\section{Flip angle of a linear chirp on a satellite transition}

\subsection{Premises and conventions}

Energies are divided by $\hbar$, so that Hamiltonians are angular frequencies. The subject is a nucleus of spin $I=3/2$ in a strained semiconductor crystal, treated as a model system. The derivation uses the following premises.

\begin{enumerate}
\item The nucleus has the Larmor frequency $\omega_L$ and an axially symmetric first-order quadrupole coupling $\omega_q$. Relaxation and couplings between nuclei are left out.
\item The radio-frequency field is linearly polarised with phase $\phi(t)$, and its counter-rotating part is dropped.
\item The sweep acts on one satellite transition. Matrix elements of the field that connect this pair of levels to the other two levels, or those two to each other, are dropped.
\item Before the sweep the density operator is diagonal in the eigenbasis of $I_z$.
\item The frequency passes through resonance at a constant rate and at constant amplitude. The sweep runs from far on one side to far on the other, which is expressed by the limits $t\to\mp\infty$. Finite limits are treated separately below.
\end{enumerate}

The sweep rate $k>0$ is the rate of change of the angular frequency, in rad\,s$^{-2}$. A rate $r$ quoted in Hz\,s$^{-1}$ corresponds to $k=2\pi r$.

\subsection{Reduction of the spin to two levels}

In the laboratory frame the Hamiltonian is
\begin{equation}
H=\omega_L I_z+\frac{\omega_q}{2}\left(I_z^2-\frac{5}{4}\right)+2\omega_1\cos\phi(t)\,I_x .
\end{equation}
Write the state as $\psi=e^{-i\phi I_z}\psi_r$. The Schr\"odinger equation for $\psi_r$ then has the Hamiltonian $e^{i\phi I_z}He^{-i\phi I_z}-\dot\phi I_z$. The two terms in $I_z$ and $I_z^2$ commute with the transformation. The field term follows from $e^{i\phi I_z}I_xe^{-i\phi I_z}=I_x\cos\phi-I_y\sin\phi$:
\begin{equation}
2\omega_1\cos\phi\,(I_x\cos\phi-I_y\sin\phi)
=\omega_1\left[I_x+I_x\cos2\phi-I_y\sin2\phi\right].
\end{equation}
The terms in $2\phi$ are the counter-rotating part. Without them,
\begin{equation}
H_r=(\omega_L-\dot\phi)I_z+\frac{\omega_q}{2}\left(I_z^2-\frac{5}{4}\right)+\omega_1I_x .
\label{eq:rot}
\end{equation}

The difference of the diagonal elements for $m$ and $m-1$ is
\begin{equation}
\Delta_m=\omega_L-\dot\phi+\omega_q\left(m-\frac12\right),
\end{equation}
because $m^2-(m-1)^2=2m-1$. The central transition, $m=1/2$, is resonant at $\dot\phi=\omega_L$. The satellites, $m=3/2$ and $m=-1/2$, are resonant at $\dot\phi=\omega_L+\omega_q$ and $\dot\phi=\omega_L-\omega_q$.

The off-diagonal element is
\begin{equation}
\omega_1\langle m|I_x|m-1\rangle=\frac{\omega_1}{2}\sqrt{I(I+1)-m(m-1)}\equiv\frac{w_m}{2}.
\end{equation}
This defines the nutation frequency $w_m$ of the transition. For $I=3/2$ it gives
\begin{equation}
w_{3/2}=w_{-1/2}=\sqrt3\,\omega_1,\qquad w_{1/2}=2\omega_1 .
\label{eq:nut}
\end{equation}

Take the upper satellite, with $|a\rangle=|3/2\rangle$ and $|b\rangle=|1/2\rangle$, and write $w$ for its nutation frequency. Let the transmitter sweep downwards, $\dot\phi=\omega_L+\omega_q-kt$, so that $\Delta_{3/2}=kt$. Apart from a multiple of the unit operator, which changes the common phase of both amplitudes, the Hamiltonian of the pair is
\begin{equation}
H_2=\frac12\begin{pmatrix}kt&w\\w&-kt\end{pmatrix}.
\label{eq:two}
\end{equation}
An upward sweep replaces $kt$ by $-kt$. Interchanging the labels $a$ and $b$ restores equation~\eqref{eq:two}, so the transition probability is the same for both directions.

\subsection{Amplitude equations}

Introduce the dimensionless time and the parameters
\begin{equation}
\tau=\sqrt k\,t,\qquad Q=\frac{w^2}{k},\qquad \nu=\frac Q4 .
\end{equation}
With a prime for $d/d\tau$, the Schr\"odinger equation reads
\begin{equation}
c_a'=-\frac{i\tau}{2}c_a-i\sqrt\nu\,c_b,\qquad
c_b'=-i\sqrt\nu\,c_a+\frac{i\tau}{2}c_b ,
\end{equation}
since $w/(2\sqrt k)=\sqrt\nu$. Remove a common phase by setting $c_a=e^{-i\tau^2/4}u$ and $c_b=e^{-i\tau^2/4}y$. The moduli are unchanged, and
\begin{equation}
u'=-i\sqrt\nu\,y,\qquad y'=i\tau y-i\sqrt\nu\,u .
\label{eq:uy}
\end{equation}

\subsection{Solution by a contour integral}

Let
\begin{equation}
E(s)=\exp\left(is\tau-\frac{is^2}{2}\right),
\end{equation}
and consider
\begin{equation}
u=\int_C s^{-1+i\nu}E(s)\,ds,\qquad
y=-\frac{1}{\sqrt\nu}\int_C s^{i\nu}E(s)\,ds .
\label{eq:contour}
\end{equation}
The contour $C$ comes from infinity in the direction $e^{3i\pi/4}$, passes below the origin, and leaves to infinity in the direction $e^{-i\pi/4}$. The powers are defined with a cut along the positive imaginary axis and $-3\pi/2<\arg s<\pi/2$. A negative real $s$ therefore has the argument $-\pi$. At both ends $E$ decays as a Gaussian, so the integrals converge and may be differentiated under the integral sign.

Differentiation of $u$ brings down a factor $is$. This gives $u'=i\int_Cs^{i\nu}E\,ds=-i\sqrt\nu\,y$, the first of equations~\eqref{eq:uy}. For the second, collect all terms on one side:
\begin{equation}
y'-i\tau y+i\sqrt\nu\,u
=\frac{1}{\sqrt\nu}\int_C\left(\frac{i\nu}{s}+i\tau-is\right)s^{i\nu}E\,ds
=\frac{1}{\sqrt\nu}\int_C\frac{d}{ds}\left(s^{i\nu}E\right)ds .
\end{equation}
The last integral vanishes because $s^{i\nu}E$ vanishes at both ends of $C$. Equations~\eqref{eq:contour} therefore solve the problem.

\subsection{Amplitudes before and after the sweep}

On the line $s=\tau+re^{-i\pi/4}$ with real $r$, completing the square gives
\begin{equation}
is\tau-\frac{is^2}{2}=\frac{i\tau^2}{2}-\frac{i(s-\tau)^2}{2}=\frac{i\tau^2}{2}-\frac{r^2}{2}.
\label{eq:gauss}
\end{equation}
The line has the end directions of $C$. It crosses the imaginary axis at $s=i\tau$.

\emph{Before the sweep.} For $\tau<0$ the crossing lies below the origin, so $C$ can be shifted onto the line without meeting the singularity or the cut. The distance of the line from the origin is $|\tau|/\sqrt2$, and $|s^{i\nu}|=e^{-\nu\arg s}\le e^{3\pi\nu/2}$. Hence
\begin{equation}
|u|\le\frac{\sqrt2}{|\tau|}\,e^{3\pi\nu/2}\int_{-\infty}^{\infty}e^{-r^2/2}\,dr\longrightarrow0
\qquad(\tau\to-\infty).
\end{equation}
The solution starts in the state $|b\rangle$. In the integral for $y$ the argument of $s$ tends to $-\pi$ at each fixed $r$, so that $s^{i\nu}|\tau|^{-i\nu}\to e^{\pi\nu}$. The integrand is bounded by a constant times $e^{-r^2/2}$, and the limit may be taken under the integral:
\begin{equation}
|y(-\infty)|=\sqrt{\frac{2\pi}{\nu}}\;e^{\pi\nu}.
\label{eq:before}
\end{equation}

\emph{After the sweep.} For $\tau>0$ the line crosses the cut above the origin. The contour $C$ is deformed into the line together with a detour at the crossing, which runs down the left side of the cut to the origin and up its right side. The integrand of $y$ is bounded near the origin, so the turning point contributes nothing. On the cut $s=i\eta$ and $|E|=e^{-\eta\tau}$. The two sides together contribute to $\int s^{i\nu}E\,ds$ at most
\begin{equation}
2e^{3\pi\nu/2}\int_0^\infty e^{-\eta\tau}\,d\eta=\frac{2e^{3\pi\nu/2}}{\tau}\longrightarrow0 .
\end{equation}
On the line the argument of $s$ now tends to $0$ at each fixed $r$, and $s^{i\nu}\tau^{-i\nu}\to1$. The same bound as before gives
\begin{equation}
|y(+\infty)|=\sqrt{\frac{2\pi}{\nu}} .
\label{eq:after}
\end{equation}

The norm $|u|^2+|y|^2$ is conserved, and $u(-\infty)=0$. The probability of remaining in $|b\rangle$ is the squared ratio of equations~\eqref{eq:after} and~\eqref{eq:before}:
\begin{equation}
p=\frac{|y(+\infty)|^2}{|y(-\infty)|^2}=e^{-2\pi\nu}=e^{-\pi Q/2}.
\label{eq:lz}
\end{equation}
The propagator of the traceless Hamiltonian~\eqref{eq:two} is a $2\times2$ unitary matrix of unit determinant, whose two diagonal elements have equal modulus. The probability of remaining in $|a\rangle$ is therefore also $p$. The inversion probability is
\begin{equation}
P=1-e^{-\pi Q/2}.
\label{eq:P}
\end{equation}

\subsection{Flip angle}

Let $M_z$ be the population difference of $|a\rangle$ and $|b\rangle$. For a diagonal initial density operator, each level keeps the fraction $p$ of its population and passes on the fraction $1-p$. The difference is multiplied by $p-(1-p)$. Unitary evolution preserves the length of the Bloch vector of the pair, so this factor is the cosine of the angle between its initial and final directions:
\begin{equation}
\cos\theta=2e^{-\pi Q/2}-1,\qquad
\theta=\arccos\left(2e^{-\pi Q/2}-1\right).
\label{eq:theta}
\end{equation}
With $1+\cos\theta=2\cos^2(\theta/2)$ the inverse relation becomes
\begin{equation}
Q=-\frac{4}{\pi}\ln\cos\frac\theta2,\qquad 0\le\theta<\pi .
\label{eq:inverse}
\end{equation}
A flip of $90^\circ$ requires $e^{-\pi Q/2}=1/2$, hence
\begin{equation}
Q_{90}=\frac{2\ln2}{\pi}.
\label{eq:q90}
\end{equation}
Its value is 0.441. Inserting the nutation frequencies~\eqref{eq:nut} gives the sweep rates
\begin{equation}
k_{90}^{\rm sat}=\frac{3\pi\omega_1^2}{2\ln2},\qquad
k_{90}^{\rm cen}=\frac{2\pi\omega_1^2}{\ln2}.
\label{eq:rates}
\end{equation}
At equal field amplitude the central transition needs a rate larger by the factor $4/3$.

Two further consequences follow from equation~\eqref{eq:theta}. For $Q\to0$, the expansions $1-\cos\theta\to\theta^2/2$ and $2-2e^{-\pi Q/2}\to\pi Q$ give
\begin{equation}
\theta\to\sqrt{2\pi Q}=w\sqrt{\frac{2\pi}{k}} ,
\end{equation}
so the angle is proportional to the field amplitude in this limit. Differentiation at general $Q$ gives
\begin{equation}
\frac{d\theta}{d\ln Q}=\frac{\pi Q\,e^{-\pi Q/2}}{\sin\theta}.
\end{equation}
At $Q=Q_{90}$ the right-hand side is $\ln2$. Since $Q\propto w^2$, the derivative with respect to $\ln w$ is $2\ln2$ there.

The plot below shows the flip angle for a sweep between infinite limits against $w/\sqrt k=\sqrt Q$, which is proportional to the field amplitude at a fixed sweep rate. The full result leaves the origin along the straight line of the small-$Q$ limit and then bends over towards $180^\circ$. At $Q_{90}$ the straight line gives 95.4 degrees in place of $90^\circ$, and beyond it the two curves separate quickly.

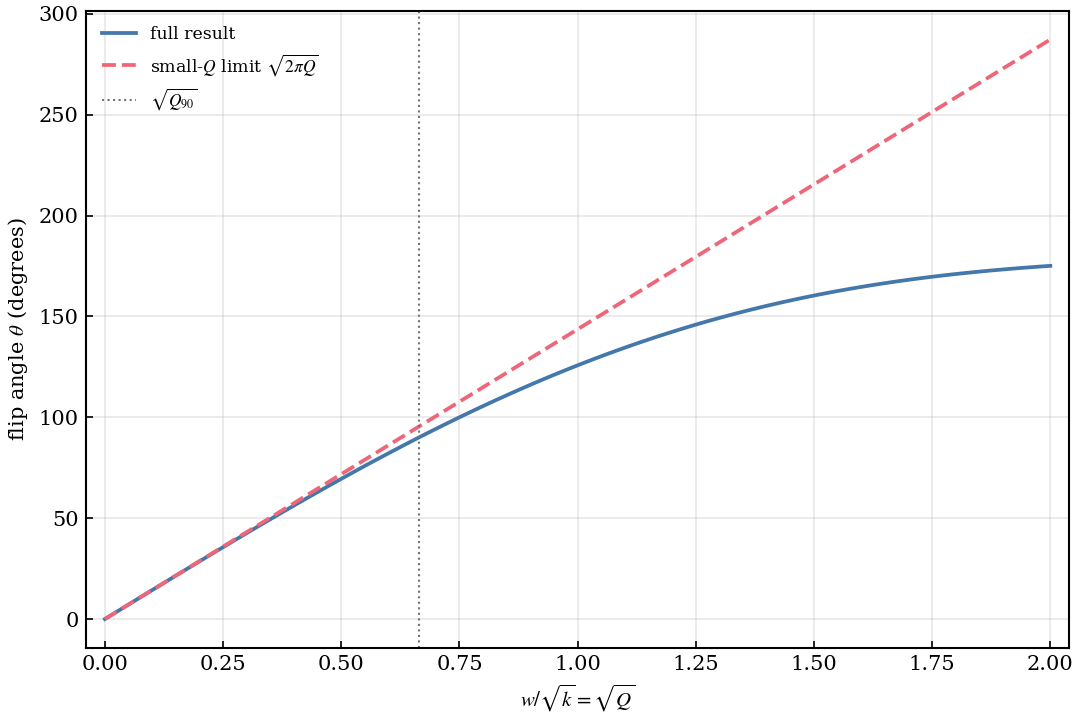

\subsection{Sweep between finite limits}

Let the sweep run from $\tau=-X$ to $\tau=X$. Eliminating $y$ from equations~\eqref{eq:uy} gives
\begin{equation}
u''-i\tau u'+\nu u=0 .
\label{eq:second}
\end{equation}
Let $e(\tau)$ be the even solution with $e(0)=1$, and $o(\tau)$ the odd solution with $o'(0)=1$. Because $y=iu'/\sqrt\nu$, the matrix that takes $(u,y)$ from $0$ to $\tau$ is
\begin{equation}
V(\tau)=\begin{pmatrix}e&-i\sqrt\nu\,o\\ ie'/\sqrt\nu&o'\end{pmatrix}.
\end{equation}
It is unitary, and its first row gives $|e|^2+\nu|o|^2=1$. The first diagonal element of $V(X)V(-X)^\dagger$ is $|e(X)|^2-\nu|o(X)|^2=2|e(X)|^2-1$. Its square is the probability of remaining in the initial level:
\begin{equation}
p_X=\left(2|e(X)|^2-1\right)^2,\qquad
e(X)={}_1F_1\left(\frac{i\nu}{2};\frac12;\frac{iX^2}{2}\right).
\label{eq:finite}
\end{equation}
The hypergeometric form follows from the substitution $x=i\tau^2/2$. It turns equation~\eqref{eq:second} into Kummer's equation, $xf''+(\frac12-x)f'-\frac{i\nu}{2}f=0$. The population difference is multiplied by $\cos\theta_X=2p_X-1$, which defines $\theta_X$ through the populations at the end of the sweep. For $X\to\infty$, $p_X$ tends to equation~\eqref{eq:lz}.

\subsection{Sweeps with varying amplitude}

Let the transmitter frequency move monotonically with the rate $k(t)$ while the nutation frequency is $w(t)$. A spin with resonance offset $\Omega$ is crossed at a time $t_\Omega$, and its local parameter is
\begin{equation}
Q(\Omega)=\frac{w(t_\Omega)^2}{k(t_\Omega)} .
\end{equation}
The choice
\begin{equation}
k(t)=\frac{w(t)^2}{Q_0}
\label{eq:oia}
\end{equation}
gives $Q(\Omega)=Q_0$ for every offset in the swept range. Equation~\eqref{eq:theta} then assigns the same flip angle to all these offsets, under the additional premise that amplitude and rate are replaced by their values at the crossing. Integration of equation~\eqref{eq:oia} gives the swept range
\begin{equation}
W=\frac1{Q_0}\int w(t)^2\,dt .
\end{equation}
For $w(t)=w_0/\cosh\beta t$ the frequency displacement from the centre is
\begin{equation}
\int_0^t k(t')\,dt'=\frac{w_0^2}{\beta Q_0}\tanh\beta t ,
\end{equation}
and the full range is $2w_0^2/(\beta Q_0)$.

\subsection{Numerical illustration}

The model nucleus has an assumed spacing $\omega_q/2\pi$ of 1000 kHz between the central transition and each satellite. The assumed field amplitude $\omega_1/2\pi$ is 5 kHz. A linear sweep with an assumed width of 1000 kHz is centred on the upper satellite. Half the width is smaller than the spacing, so the transmitter does not cross the central transition. The task is to turn the satellite by $90^\circ$.

By equation~\eqref{eq:nut} the satellite nutates at $w/2\pi=$ 8.66 kHz. Equation~\eqref{eq:rates} gives the sweep rate $k/2\pi=$ 1.07 MHz/ms, and the sweep lasts 0.936 ms.

The ends of this sweep lie at $\pm X$ with $X=$ 38.4. Equation~\eqref{eq:finite} then gives $\theta_X=$ 90.8 degrees, in place of the $90^\circ$ reached between infinite limits.

The dependence on the transition enters as follows. If the rate were calculated with $\omega_1$ in place of $\sqrt3\,\omega_1$, it would be smaller by a factor of 3, and the satellite would have $Q=3Q_{90}$. Then $e^{-\pi Q/2}=1/8$ and $\cos\theta=-3/4$, a flip of 138.6 degrees between infinite limits. If the correct satellite rate were applied to the central transition as an isolated pair, $Q=4Q_{90}/3$ would give a flip of 101.9 degrees.

The satellite sweep also changes the polarisation of the central transition. Let the initial populations be $p_m=\frac14+\delta m$, so that neighbouring levels differ by $\delta$. The sweep changes the population of $|1/2\rangle$ by $P\delta$ and leaves that of $|-1/2\rangle$ unchanged. The central population difference becomes
\begin{equation}
p_{1/2}-p_{-1/2}=(1+P)\,\delta .
\end{equation}
For the $90^\circ$ flip between infinite limits $P=1/2$, and the central difference rises to $3/2$ of its initial value.